Dear colleague,

Under the premises below, which include a fixed electrode potential, a flat surface that has to collect its accelerator from the bath during plating has a thinner deposit, after the same plating time, than one that carries a full layer of accelerator from the start. I call the collecting period the incubation, and the difference in thickness the deficit. The seven problems below derive the deficit, show you how to obtain it from thickness readings, and evaluate it for a model of your copper field surface, the flat area between the trenches.

My premises are these.

1. The surface is planar and laterally uniform, and it keeps its area as it grows. The deposit thickness $h$ is an area average, with $h=0$ when plating starts at $t=0$.
2. The accelerator occupies a fraction $\theta$ of the surface sites, and full coverage holds $\Gamma$ moles per unit area. Adsorption is first order in the accelerator concentration and in the free fraction $1-\theta$, with rate coefficient $k$. Adsorbed accelerator stays on the advancing surface: it neither desorbs nor is buried.
3. The accelerator concentration next to the surface equals the constant bath value $c$. Problem 6 replaces this premise.
4. The free fraction of the surface advances at the velocity $v_0>0$ and the covered fraction at $v_0+v_1$, with $v_1>0$. The electrode potential, the temperature and the metal-ion concentration at the surface are held fixed, and $k$, $v_0$ and $v_1$ are constants.
5. Unless I say otherwise, the surface starts free of accelerator: $\theta(0)=0$.

## Problem 1. The coverage

*Find $\theta(t)$ and the mean time for which a site waits for its accelerator.*

**Solution.** By premises 2 and 3 the adsorption flux is $\Gamma kc(1-\theta)$. The area is constant and nothing leaves the surface, so this flux equals $\Gamma\,d\theta/dt$. With $K=kc$,

$$\frac{d\theta}{dt}=K(1-\theta).$$

The free fraction therefore obeys $d(1-\theta)/dt=-K(1-\theta)$ and starts from 1, which gives

$$\theta(t)=1-e^{-Kt}. \tag{1}$$

The fraction of all sites that become occupied between $t$ and $t+dt$ is $d\theta=Ke^{-Kt}dt$. The mean waiting time is then

$$\int_0^\infty t\,Ke^{-Kt}\,dt=\frac1K ,$$

and I call $1/K$ the incubation time.

## Problem 2. The thickness

*Find $h(t)$ and its form at short times.*

**Solution.** Weighting the two velocities of premise 4 by their area fractions gives the growth velocity

$$V=v_0(1-\theta)+(v_0+v_1)\theta=v_0+v_1\theta .$$

Write $V_\infty=v_0+v_1$ for the velocity of a fully accelerated surface. Inserting (1) gives $dh/dt=V_\infty-v_1e^{-Kt}$, and integration from $h(0)=0$ yields

$$h(t)=(v_0+v_1)\,t-\frac{v_1}{K}\left(1-e^{-Kt}\right). \tag{2}$$

For $Kt\ll1$, expanding the exponential gives

$$h=v_0t+\tfrac12v_1Kt^2+O(t^3).$$

Your deposit thus starts at the unaccelerated velocity, and the accelerator enters at second order in time. Since $d^2h/dt^2=v_1Ke^{-Kt}>0$, the thickness curve bends upward throughout, with its slope rising from $v_0$ toward $V_\infty$.

## Problem 3. The deficit

*Compare (2) with a surface that has $\theta=1$ from the start. Find the long-time deficit and the equivalent loss of plating time. Then allow an initial coverage $\theta_0$.*

**Solution.** The reference surface grows by $V_\infty t$. The real-time difference between the two velocities is $V_\infty-V=v_1(1-\theta)$, so the deficit $\Delta=V_\infty t-h$ is

$$\Delta(t)=v_1\int_0^t\left[1-\theta(t')\right]dt'=\frac{v_1}{K}\left(1-e^{-Kt}\right). \tag{3}$$

It increases monotonically toward the limit

$$\boxed{\Delta_\infty=\frac{v_1}{K}=\frac{v_1}{kc}.} \tag{4}$$

This is the velocity $v_1$ that a free site lacks, multiplied by the mean waiting time of Problem 1. The velocity $v_0$ drops out because both surfaces share it. Further plating does not recover the deficit, since $V$ stays below $V_\infty$ at every finite time.

Comparing (3) with (1) gives $\Delta(t)=\Delta_\infty\theta(t)$. The deficit and the coverage therefore reach a fraction $p$ of their final values at the same time,

$$t_p=-\frac{\ln(1-p)}{K}. \tag{5}$$

To express the deficit as lost time, rearrange (2):

$$h=V_\infty(t-t_L)+\Delta_\infty e^{-Kt},\qquad t_L=\frac{\Delta_\infty}{V_\infty}=\frac{v_1}{v_0+v_1}\,\frac1K . \tag{6}$$

Your plot of thickness against time approaches, from above, a straight line that cuts the thickness axis at $-\Delta_\infty$ and the time axis at the lag $t_L$. The lag is shorter than the incubation time because $v_0>0$.

If the surface starts at coverage $\theta_0$, the rate equation gives $1-\theta=(1-\theta_0)e^{-Kt}$, and the integral in (3) tends to $(1-\theta_0)\Delta_\infty$. Suppose you prepare this coverage by dipping the surface for a time $t_d$ without growth, and assume that the same $K$ holds during the dip. Then $1-\theta_0=e^{-Kt_d}$, and reducing the long-time deficit to a tolerance $\varepsilon<\Delta_\infty$ takes

$$t_d=\frac1K\ln\frac{\Delta_\infty}{\varepsilon}. \tag{7}$$

## Problem 4. The time to reach a target thickness

*Starting again from $\theta(0)=0$, find the time $t_H$ at which the thickness reaches $H>0$.*

**Solution.** Because $h$ rises monotonically and without bound, there is one such time. Introduce

$$x=Kt_H,\qquad f=\frac{v_1}{V_\infty},\qquad y=\frac{KH}{V_\infty}.$$

Equation (2) becomes $x-f+fe^{-x}=y$. Put $w=-fe^{-x}$, so that $x=y+f+w$. Substituting this $x$ into the definition of $w$ gives

$$we^{w}=-fe^{-(y+f)}.$$

The Lambert function $W$ is defined as the inverse of $we^w$. Since $0<f<1$ and $x>0$, we have $-1<w<0$, which selects its principal branch $W_0$. Hence

$$t_H=\frac1K\left[y+f+W_0\!\left(-fe^{-(y+f)}\right)\right]. \tag{8}$$

A fully accelerated surface needs the time $H/V_\infty$. By (6), the additional time you need is

$$t_H-\frac{H}{V_\infty}=t_L\left(1-e^{-Kt_H}\right),$$

which is less than the lag and tends to it for thick deposits.

## Problem 5. The deficit from three readings

*You measure the thicknesses $h_1$, $h_2$, $h_3$ at the times $\tau$, $2\tau$, $3\tau$. Recover $K$, $\Delta_\infty$, $v_0$ and $v_1$ without a fully accelerated reference sample. Compare with a straight-line extrapolation through the last two readings.*

**Solution.** Let $q=e^{-K\tau}$ and $h_0=0$. Equation (2) reads $h_n=V_\infty n\tau-\Delta_\infty(1-q^n)$, so the increments $a_n=h_n-h_{n-1}$ are

$$a_n=V_\infty\tau-\Delta_\infty(1-q)\,q^{n-1}.$$

Taking differences once more removes $V_\infty$:

$$a_2-a_1=\Delta_\infty(1-q)^2,\qquad a_3-a_2=\Delta_\infty(1-q)^2q .$$

Readings that obey (2) must therefore satisfy $0<a_3-a_2<a_2-a_1$. Solving in turn,

$$q=\frac{a_3-a_2}{a_2-a_1},\qquad K=-\frac{\ln q}{\tau},\qquad \Delta_\infty=\frac{a_2-a_1}{(1-q)^2}, \tag{9}$$

$$V_\infty=\frac{a_1+\Delta_\infty(1-q)}{\tau},\qquad v_1=K\Delta_\infty,\qquad v_0=V_\infty-v_1 . \tag{10}$$

The straight line through the last two readings cuts the thickness axis at

$$3h_2-2h_3=-\Delta_\infty\left[1-q^2(3-2q)\right]. \tag{11}$$

For $0<q<1$ the product $q^2(3-2q)$ lies between 0 and 1. If you took the depth of this intercept for $\Delta_\infty$, you would underestimate the deficit by the fraction $q^2(3-2q)$.

## Problem 6. Supply through a diffusion layer

*Replace premise 3 by quasi-steady diffusion, with diffusivity $D$, across a layer of thickness $\delta$ whose outer edge is held at $c$. Find the long-time deficit.*

**Solution.** Quasi-steady means here that the concentration profile is taken to be linear at each instant. With the concentration $c_s$ at the surface, Fick's law and the adsorption flux give

$$\frac{D(c-c_s)}{\delta}=\Gamma kc_s(1-\theta).$$

In terms of the Damköhler number $\mathrm{Da}=\Gamma k\delta/D$, and with $K=kc$ as before,

$$c_s=\frac{c}{1+\mathrm{Da}\,(1-\theta)},\qquad \frac{d\theta}{dt}=\frac{K(1-\theta)}{1+\mathrm{Da}\,(1-\theta)}.$$

The rate is positive for $\theta<1$ and vanishes at $\theta=1$, so the coverage again tends to 1. The integral in (3) rests on the velocity law and holds for any $\theta(t)$. Changing its variable through $(1-\theta)\,dt=[1+\mathrm{Da}\,(1-\theta)]\,d\theta/K$ gives

$$\Delta_\infty^{\mathrm{diff}}=\frac{v_1}{K}\int_0^1\left[1+\mathrm{Da}\,(1-\theta)\right]d\theta=\frac{v_1}{K}\left(1+\frac{\mathrm{Da}}{2}\right). \tag{12}$$

Diffusion increases the deficit by the fraction $\mathrm{Da}/2$, and (4) is recovered as $\mathrm{Da}\to0$. Since $\mathrm{Da}$ does not contain $c$, both deficits are inversely proportional to the bath concentration when the other parameters are fixed.

## Problem 7. Your copper field surface

*The bath contains 5 µM of the accelerator SPS, that is, $c=$ 0.005 mol/m³. Represent the copper field by a model surface with the assumed parameters $k=$ 1 m³/(mol s), $v_0=$ 1 nm/s and $v_1=$ 4 nm/s. All results below belong to this model, and parts (a) to (c) use premise 3.*

*(a) Find the deficit and follow its growth. (b) Find the time needed to plate 1000 nm, and the dip that would limit the deficit to 50 nm. (c) Analyse the made-up readings 494, 1308 and 2240 nm, taken at intervals of $\tau=$ 200 s. (d) Add a diffusion layer with the assumed values $\delta=$ 20 µm, $D=$ 5 × 10⁻¹⁰ m²/s and $\Gamma=$ 5 × 10⁻⁶ mol/m².*

**Solution.** (a) The rate constant is $K=kc=$ 0.00500 s⁻¹, so the incubation time is 200 s. The fully accelerated velocity is $V_\infty=$ 5 nm/s. Equations (4) and (6) give $\Delta_\infty=$ 800 nm and $t_L=$ 160 s. Equations (1) to (3) give the approach to this limit:

| $t$ (s) | $\theta$ | $V_\infty t$ (nm) | $h$ (nm) | $\Delta$ (nm) |
|---|---|---|---|---|
| 50 | 0.221 | 250 | 73.0 | 177.0 |
| 200 | 0.632 | 1000 | 494.3 | 505.7 |
| 400 | 0.865 | 2000 | 1308.3 | 691.7 |
| 600 | 0.950 | 3000 | 2239.8 | 760.2 |
| 1200 | 0.998 | 6000 | 5202.0 | 798.0 |

By (5), the deficit reaches the fraction 0.95 of its final value after 599 s.

(b) Here $f=$ 0.800 and $y=$ 1, and (8) gives $t_H=$ 329 s. A fully accelerated surface would need 200 s, so you must plate 129 s longer. If you stopped at the shorter time, the field would carry 494 nm in place of the intended 1000 nm. By (7), a dip of 555 s before plating would reduce the long-time deficit to 50 nm.

(c) The readings are the model's thicknesses rounded to the nearest nanometre. Their increments are 494, 814 and 932 nm. Equation (9) gives $q=$ 0.369, $K=$ 0.00499 s⁻¹ and $\Delta_\infty=$ 803 nm, and (10) gives $v_0=$ 0.999 nm/s and $v_1=$ 4.01 nm/s. The last four values each lie within one percent of the model's. The straight line of (11) would give you a deficit of 556 nm, too small by 30 percent.

The plating time $t$ runs along the horizontal axis of the plot, which shows the thickness (2) and your three readings for $K=$ 0.00500 s⁻¹, $v_0=$ 1 nm/s and $v_1=$ 4 nm/s. The model field falls behind the fully accelerated surface and approaches, from above, a parallel line that lies $\Delta_\infty=$ 800 nm lower and reaches zero thickness at the lag $t_L$. The line through the last two readings is less steep than this asymptote, so it cuts the thickness axis only 556 nm below zero.

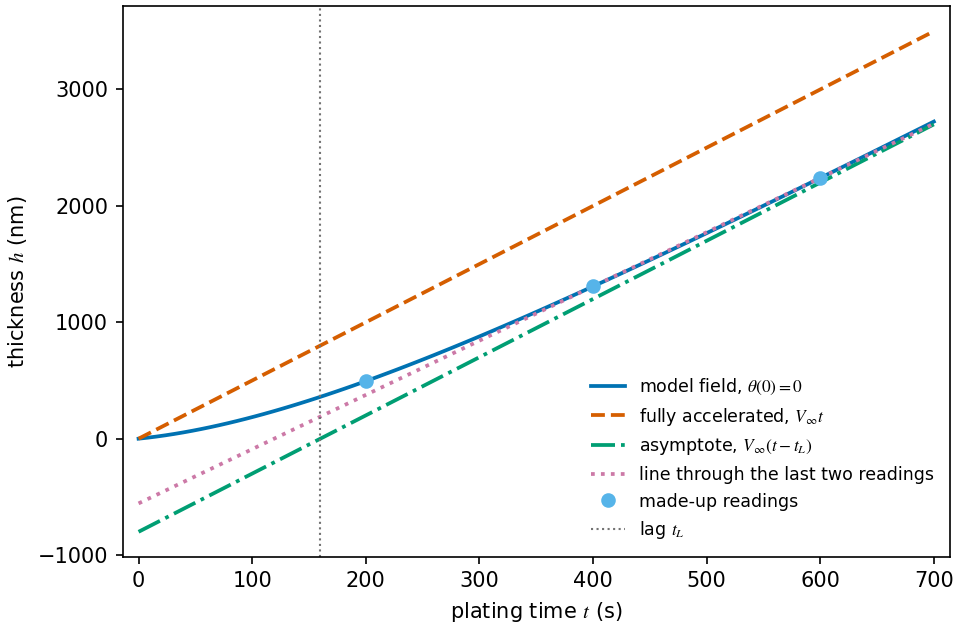

(d) The assumed layer has $\mathrm{Da}=$ 0.20, so by (12) it increases the deficit by 10 percent. In the bath with 5 µM SPS, the model field therefore falls behind a fully accelerated surface by 880 nm at long times when the accelerator has to cross this layer, and by $v_1/K=$ 800 nm when its surface concentration is held at the bath value.

With best wishes,

Your colleague in theory